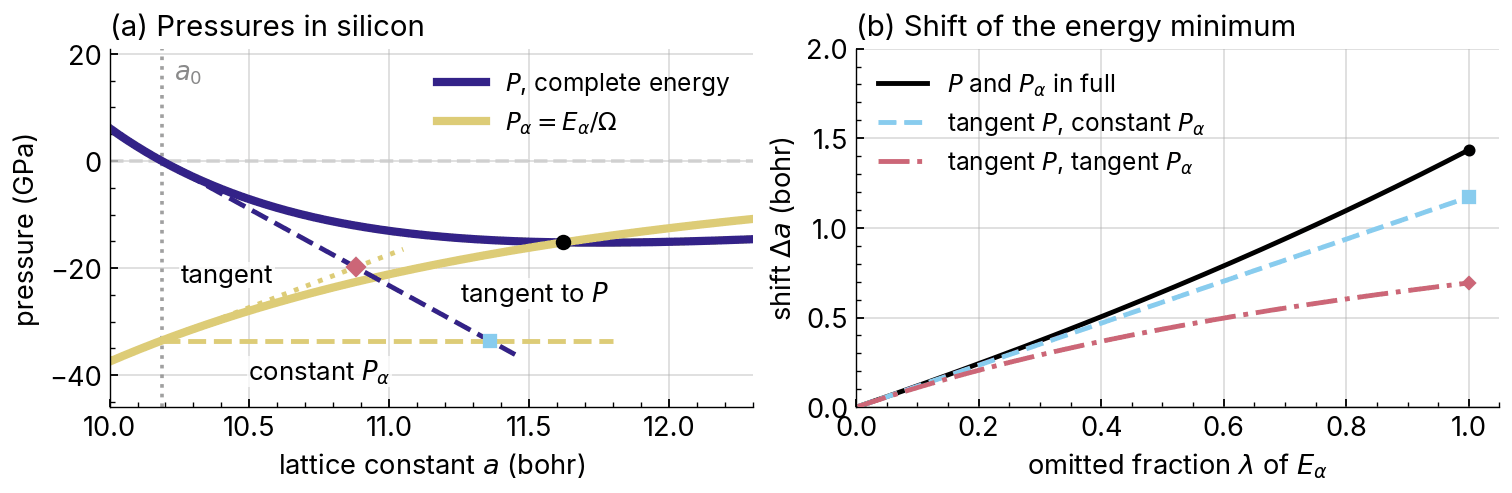

**Exercise.** The figure comes from plane-wave LDA calculations for diamond-structure silicon. The term $E_\alpha\propto1/\Omega$, with $\Omega$ the cell volume, is the average non-Coulomb part of the local pseudopotential times the number of electrons. A code that omits it entirely finds its energy minimum at the black dot.

1. Estimate the bulk modulus this code would report at its minimum, and compare it with the correct one at $a_0$.
2. Which of the two solid curves in (a) supplies most of that stiffness?
3. Check your estimate using the black curve in (b).

**Solution.**

1. The code's pressure is $P-P_\alpha$. Since $\Omega\propto a^3$, its bulk modulus is

$$B'=-\frac a3\left(\frac{dP}{da}-\frac{dP_\alpha}{da}\right).$$

Because $P_\alpha\propto a^{-6}$, the second term equals $-2P_\alpha$. The dot lies near $-15$ GPa, so this gives 30 GPa. The dark blue curve is almost level there: even a slope of $-1$ GPa/bohr would add only $11.6/3\approx4$ GPa. Hence $B'\approx30$–$34$ GPa.

For the correct value, follow the dark blue tangent from $a_0$ to the light blue square. It falls about 34 GPa in 1.15 bohr, so $B\approx(10.2/3)(34/1.15)\approx100$ GPa. The faulty crystal appears about three times too soft.

2. The yellow curve. The complete energy offers almost no resistance to further uniform stretching at the dot. The faulty minimum owes its stiffness to the way the omitted pressure weakens with volume. That stiffness therefore depends on how this pseudopotential is divided into local and nonlocal parts, and is not a property of silicon.

3. With a fraction $\lambda$ omitted, the minimum obeys $P=\lambda P_\alpha$. Differentiating at $\lambda=1$ gives

$$B'=-\frac{a\,P_\alpha}{3\,d(\Delta a)/d\lambda}.$$

The black curve ends with a slope of about 1.7 bohr, so $B'\approx11.6\times15/(3\times1.7)\approx34$ GPa, in agreement with part 1.